# Chain overcount in the hydrogen titration of fluorine atoms

**Problem.** The gas leaving a fluorine source contains F atoms together with much undissociated F₂. The atoms are titrated with H₂. Find the mean number of H₂ molecules consumed and of HF molecules formed per initial F atom, and the error made by reading the titration as one H₂, or one HF, per F atom. Give the conditions under which F₂ depletion and a competing loss of F may be left out, and evaluate the result for a model outlet.

## 1. Premises and notation

The number densities of F, H, H₂, F₂ and HF are $f$, $h$, $b$, $m$ and $y$, in that order. A subscript 0 marks the value at the moment of mixing, $t=0$, and a subscript $\infty$ the final value. The mechanism has three steps:

| Step | Reaction | Rate per volume |
|---|---|---|
| R1 | $\mathrm{F+H_2\to HF+H}$ | $k_1 f b$ |
| R2 | $\mathrm{H+F_2\to HF+F}$ | $k_2 h m$ |
| R3 | $\mathrm{H\to lost}$ | $k_L h$ |

- **P1.** A well-mixed gas element is followed at constant temperature and volume. The coefficients $k_1$, $k_2$ and $k_L$ are positive constants, and $h_0=y_0=0$.
- **P2.** No other reaction occurs. In particular, F₂ neither dissociates after mixing nor reacts directly with H₂, and F has no sink besides R1.
- **P3.** An H atom lost in R3 is removed for good. It returns neither as H₂ nor as HF.
- **P4.** F₂ depletion is left out: $m$ is replaced by $m_0$ in the rate of R2.
- **P5.** Readings are taken after the reactions have run to completion, $t\to\infty$.

Sections 2 to 4 use all five premises. Section 5 lifts P4, Section 6 adds a sink of F to P2, and Section 7 examines P3.

## 2. The regeneration probability

By P4, an H atom reacts with F₂ at the constant rate $k_2m_0$. It is lost at the constant rate $k_L$. The probability that it still exists at age $t$ is therefore $e^{-(k_2m_0+k_L)t}$.

The probability that it ends in R2, and so regenerates an F atom, is this survival probability multiplied by $k_2m_0\,dt$ and integrated over all ages:

$$
p=\int_0^\infty k_2m_0\,e^{-(k_2m_0+k_L)t}\,dt=\frac{k_2m_0}{k_2m_0+k_L}. \tag{1}
$$

Since $k_L>0$, we have $p<1$. The odds of regeneration against loss are

$$
r=\frac{p}{1-p}=\frac{k_2m_0}{k_L}. \tag{2}
$$

The rates are constant, so every H atom has the same $p$, whatever happened earlier in its chain.

## 3. Counting one chain

Let H₂ be in excess, so that some remains at the end. By P2, every F atom then undergoes R1, whether it came from the source or from R2.

**Distribution of chain lengths.** The initial F atom consumes one H₂ and makes one H. With probability $p$ this H makes a new F, and the cycle starts again. With probability $1-p$ it is lost, and the chain ends. A chain containing $n$ events R1 requires $n-1$ regenerations followed by one loss, so its probability is

$$
P_n=p^{\,n-1}(1-p),\qquad n=1,2,\dots
$$

The geometric series $\sum_{n\ge0}p^n=1/(1-p)$ gives $\sum_{n\ge1} P_n=1$. The chain thus ends with probability one.

**H₂ consumed.** Each event R1 consumes one H₂, and by P3 none is returned. Differentiating the geometric series with respect to $p$ gives $\sum_{n\ge1}np^{\,n-1}=1/(1-p)^2$. The mean consumption per initial F atom is therefore

$$
\boxed{N_{\mathrm{H_2}}=\sum_{n\ge1}nP_n=\frac{1}{1-p}=1+r.} \tag{3}
$$

**HF formed.** The same chain contains $n$ events R1 and $n-1$ events R2. Each of them forms one HF, which makes $2n-1$ molecules. The mean is

$$
\boxed{N_{\mathrm{HF}}=\sum_{n\ge1}(2n-1)P_n=\frac{2}{1-p}-1=\frac{1+p}{1-p}=1+2r.} \tag{4}
$$

**Atom balances.** The chain consumes $n-1$ molecules of F₂, on average $r$. The fluorine supplied is one initial atom and $2r$ atoms from F₂, in total $1+2r$, as found in HF. The hydrogen supplied is $2(1+r)$ atoms, of which $1+2r$ are in HF and one is lost. Both balances close.

## 4. Rate equations and the end point

To locate the end point, the H₂ dose $b_0$ must be allowed to take any value. Define the numbers of events per volume up to time $t$:

$$
x_1=\int_0^t k_1fb\,dt',\qquad x_2=\int_0^t k_2hm\,dt',\qquad x_3=\int_0^t k_Lh\,dt'.
$$

The stoichiometry of the three steps gives

$$
f=f_0-x_1+x_2,\quad h=x_1-x_2-x_3,\quad b=b_0-x_1,\quad y=x_1+x_2. \tag{5}
$$

Adding the first two relations gives

$$
f+h=f_0-x_3. \tag{6}
$$

Steps R1 and R2 exchange one kind of free atom for the other, and R3 lowers their total.

**Final state.** The $x_i$ cannot decrease. Because $b\ge0$ and $h\ge0$, each is bounded by $b_0$, so each tends to a limit $X_i$. The densities then have limits too, and so do the rates. A rate with a finite time integral cannot tend to a positive value. Applied to R3 and R1, this gives

$$
h_\infty=0,\qquad f_\infty b_\infty=0. \tag{7}
$$

**Branching.** Under P4 the rates of R2 and R3 have the ratio $r$ at every instant, so $X_2=rX_3$. From $h_\infty=0$ we have $X_1=X_2+X_3=(1+r)X_3$. Hence

$$
X_2=pX_1,\qquad X_3=(1-p)X_1.
$$

Inserting these in (5) gives

$$
f_\infty=f_0-(1-p)X_1,\qquad b_\infty=b_0-X_1,\qquad y_\infty=(1+p)X_1. \tag{8}
$$

Both $f_\infty$ and $b_\infty$ are non-negative, and by (7) at least one of them is zero. Therefore

$$
X_1=\min\!\left(b_0,\ \frac{f_0}{1-p}\right). \tag{9}
$$

**End point.** The smallest dose that removes all F atoms, and the HF density reached at and beyond that dose, are

$$
b^*=\frac{f_0}{1-p},\qquad y^*=\frac{1+p}{1-p}\,f_0. \tag{10}
$$

These agree with (3) and (4), and neither contains $k_1$.

**The overcount.** A one-to-one reading takes $b^*$ or $y^*$ to be the initial atom density. The end point then overstates $f_0$ by the factor $1/(1-p)$, and the HF plateau overstates it by $(1+p)/(1-p)$. Both factors equal 1 when no F₂ is present.

Below the end point, (8) and (9) give $f_\infty=f_0-(1-p)b_0$. The residual F signal falls linearly with the dose for every $p$. A straight titration line is therefore no evidence that the chain is absent.

## 5. The condition on F₂ depletion

Drop P4, and let $p$ and $r$ keep their initial values (1) and (2). Relations (5) to (7) still hold, now with $m=m_0-x_2$. Since $h=k_L^{-1}\,dx_3/dt$,

$$
\frac{dm}{dt}=-k_2hm=-\frac{k_2}{k_L}\,m\,\frac{dx_3}{dt}.
$$

Divide by $m$, integrate, and use $k_2/k_L=r/m_0$:

$$
m=m_0\,e^{-rx_3/m_0}. \tag{11}
$$

At or beyond the end point, $f_\infty=h_\infty=0$, so (6) gives $X_3=f_0$. Define

$$
\varepsilon=\frac{rf_0}{m_0},\qquad g(\varepsilon)=\frac{1-e^{-\varepsilon}}{\varepsilon}.
$$

Then $X_2=m_0(1-e^{-\varepsilon})=f_0\,r\,g(\varepsilon)$. With $X_1=X_2+X_3$ and $y_\infty=X_1+X_2$, the yields per initial F atom become

$$
\tilde N_{\mathrm{H_2}}=1+r\,g(\varepsilon),\qquad \tilde N_{\mathrm{HF}}=1+2r\,g(\varepsilon). \tag{12}
$$

To bound the change, write $g=\int_0^1e^{-\varepsilon s}\,ds$. For $\varepsilon s>0$ the integrand lies between $1-\varepsilon s$ and 1, so $0<1-g<\varepsilon/2$. The relative shortfalls from (3) and (4) are then

$$
1-\frac{\tilde N_{\mathrm{H_2}}}{N_{\mathrm{H_2}}}=p\,(1-g)<\frac{p\,\varepsilon}{2},\qquad
1-\frac{\tilde N_{\mathrm{HF}}}{N_{\mathrm{HF}}}=\frac{2p\,(1-g)}{1+p}<\frac{p\,\varepsilon}{1+p}. \tag{13}
$$

P4 is thus justified when $\varepsilon\ll1$, that is, when $f_0/m_0\ll(1-p)/p$. For $p>1/2$ this is stricter than $f_0\ll m_0$.

Equation (12) also removes the divergence of (3) and (4) at $p\to1$. As $k_L\to0$ at fixed $f_0$ and $m_0$, we have $\varepsilon\to\infty$ and $X_2\to m_0$. The H₂ consumption tends to $f_0+m_0$ and the HF density to $f_0+2m_0$. In this limit the HF counts all the fluorine, atomic and molecular.

The loss coefficient $k_L$ is varied in the plot of the H₂ consumed and the HF formed per initial F atom, at the fixed values of Section 8: $f_0$ = 5.0 × 10¹³ cm⁻³, $m_0$ = 4.0 × 10¹⁵ cm⁻³ and the assumed $k_2$ = 2.0 × 10⁻¹² cm³ s⁻¹. Well above $k_L=k_2f_0$ = 100 s⁻¹, where $\varepsilon=1$, the yields (12) follow (3) and (4), and they approach the one-to-one value only when the loss of H is much faster than R2. Well below it, (3) and (4) keep growing as $1/k_L$, while the yields with depletion level off at $1+m_0/f_0$ = 81 for H₂ and $1+2m_0/f_0$ = 161 for HF.

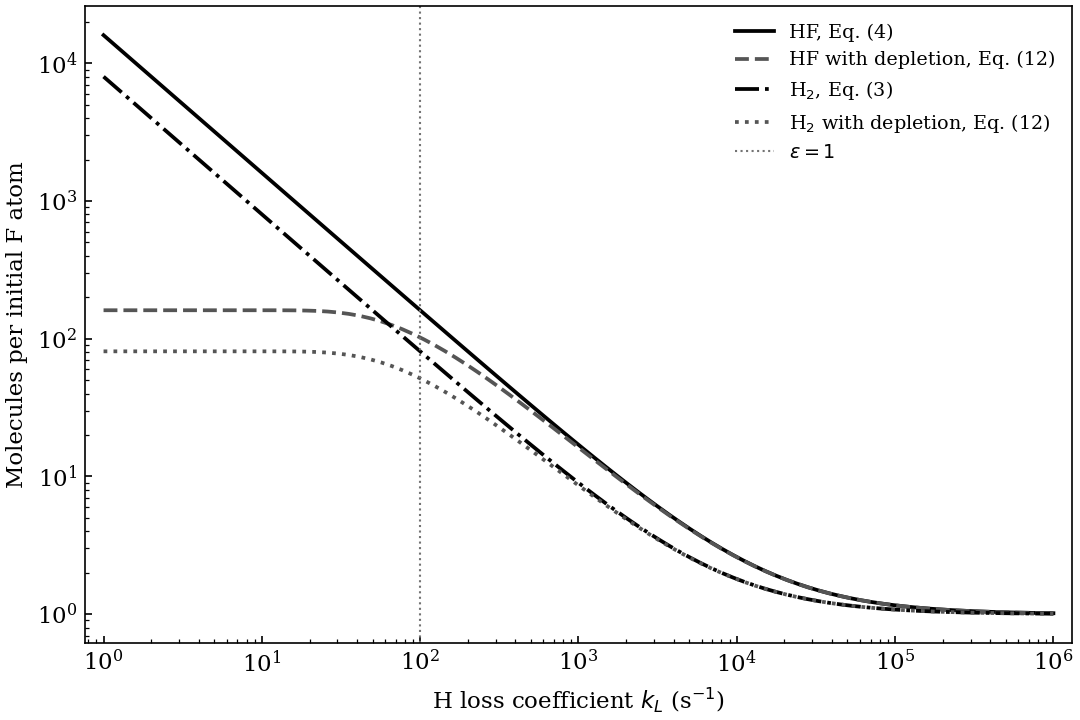

## 6. The condition on competing F loss

Restore P4 and add a first-order loss of F, with rate $k_Ff$, whose products take no further part. Let $x_4=\int_0^t k_Ff\,dt'$, with limit $X_4$, and take a dose $b_0>b^*$.

The balance of H atoms is unchanged, so $X_2=pX_1$ still holds. The balance of F atoms becomes

$$
f_\infty=f_0-(1-p)X_1-X_4 .
$$

Since $f_\infty\ge0$, it follows that $X_1\le b^*$. The H₂ density therefore stays at or above $b_{\min}=b_0-b^*>0$, and (7) requires $f_\infty=0$.

At every instant the ratio of the new loss rate to the rate of R1 is $k_F/(k_1b)$, which is at most $k_F/(k_1b_{\min})$. Integration gives $X_4\le k_FX_1/(k_1b_{\min})$. Inserting this in the F balance gives

$$
\frac{1}{1+\delta}\,\frac{f_0}{1-p}\le X_1\le\frac{f_0}{1-p},\qquad
\delta=\frac{k_F}{(1-p)\,k_1b_{\min}}. \tag{14}
$$

Because $y_\infty=(1+p)X_1$, both yields fall by the same fraction, which is at most $\delta/(1+\delta)$. Competing F loss may be left out when $\delta\ll1$. The factor $1/(1-p)$ in $\delta$ is the mean chain length (3): the F atom is exposed to the loss once in every cycle.

## 7. Recovering the true atom density

Under P1 to P3 and P5, at or beyond the end point, (5) gives $f_0=X_1-X_2$ and $y_\infty=X_1+X_2$. Eliminating first $X_2$ and then $X_1$ gives

$$
f_0=2X_1-y_\infty=y_\infty-2X_2. \tag{15}
$$

The true density follows from the HF formed together with either the H₂ consumed, $X_1$, or the F₂ consumed, $X_2$. Neither form requires $p$ or premise P4.

The first form does require P3. Suppose instead that every lost H atom returns as half an H₂ molecule, with the loss still of first order and H₂ in excess. Each chain ends in one lost atom, so under P4 the net consumption per initial F atom is

$$
\frac{1}{1-p}-\frac12=\frac{1+p}{2(1-p)},
$$

while the HF yield (4) is unchanged. Twice the net H₂ consumption then equals the HF formed, and their difference carries no information on $f_0$. The second form of (15) is the fluorine balance and remains valid.

## 8. Numerical illustration

Take a source outlet with an F density of 5.0 × 10¹³ cm⁻³ and an F₂ density of 4.0 × 10¹⁵ cm⁻³. The assumed model coefficients are $k_2$ = 2.0 × 10⁻¹² cm³ s⁻¹ and $k_L$ = 2000 s⁻¹. All results below belong to this model.

**Branching.** An H atom reacts with F₂ at the rate $k_2m_0$ = 8000 s⁻¹. Equations (1) and (2) give $p$ = 0.800 and $r$ = 4.

**Yields.** The depletion parameter is $\varepsilon$ = 0.0500, for which $g$ = 0.9754.

| Quantity | H₂ consumed | HF formed |
|---|---|---|
| Per initial F, from (3) and (4) | 5 | 9 |
| One-to-one reading of $f_0$, from (10), in cm⁻³ | 2.50 × 10¹⁴ | 4.50 × 10¹⁴ |
| Per initial F with depletion, from (12) | 4.90 | 8.80 |
| Shortfall due to depletion, in % | 1.97 | 2.19 |
| Upper bound (13), in % | 2 | 2.22 |

**Competing F loss.** Take an excess dose $b_0$ = 2.0 × 10¹⁵ cm⁻³, and assume $k_1$ = 2.0 × 10⁻¹¹ cm³ s⁻¹ and $k_F$ = 50 s⁻¹. Then $b_{\min}$ = 1.75 × 10¹⁵ cm⁻³ and $\delta$ = 0.00714. By (14), this loss taken alone lowers both yields by at most 0.71 %.

**Correction.** With depletion included and no competing F loss, the H₂ consumed is 2.451 × 10¹⁴ cm⁻³ and the HF formed is 4.402 × 10¹⁴ cm⁻³. Equation (15) returns $2X_1-y_\infty$ = 5.0 × 10¹³ cm⁻³, the true atom density.

**Result.** The fraction of the fluorine present as atoms is $f_0/(f_0+2m_0)$ = 0.62 %. With the total fluorine known and P1 to P5 in force, a one-to-one reading reports 3.1 % from the H₂ end point and 5.6 % from the HF plateau. These are overcounts by factors of 5.0 and 9.0.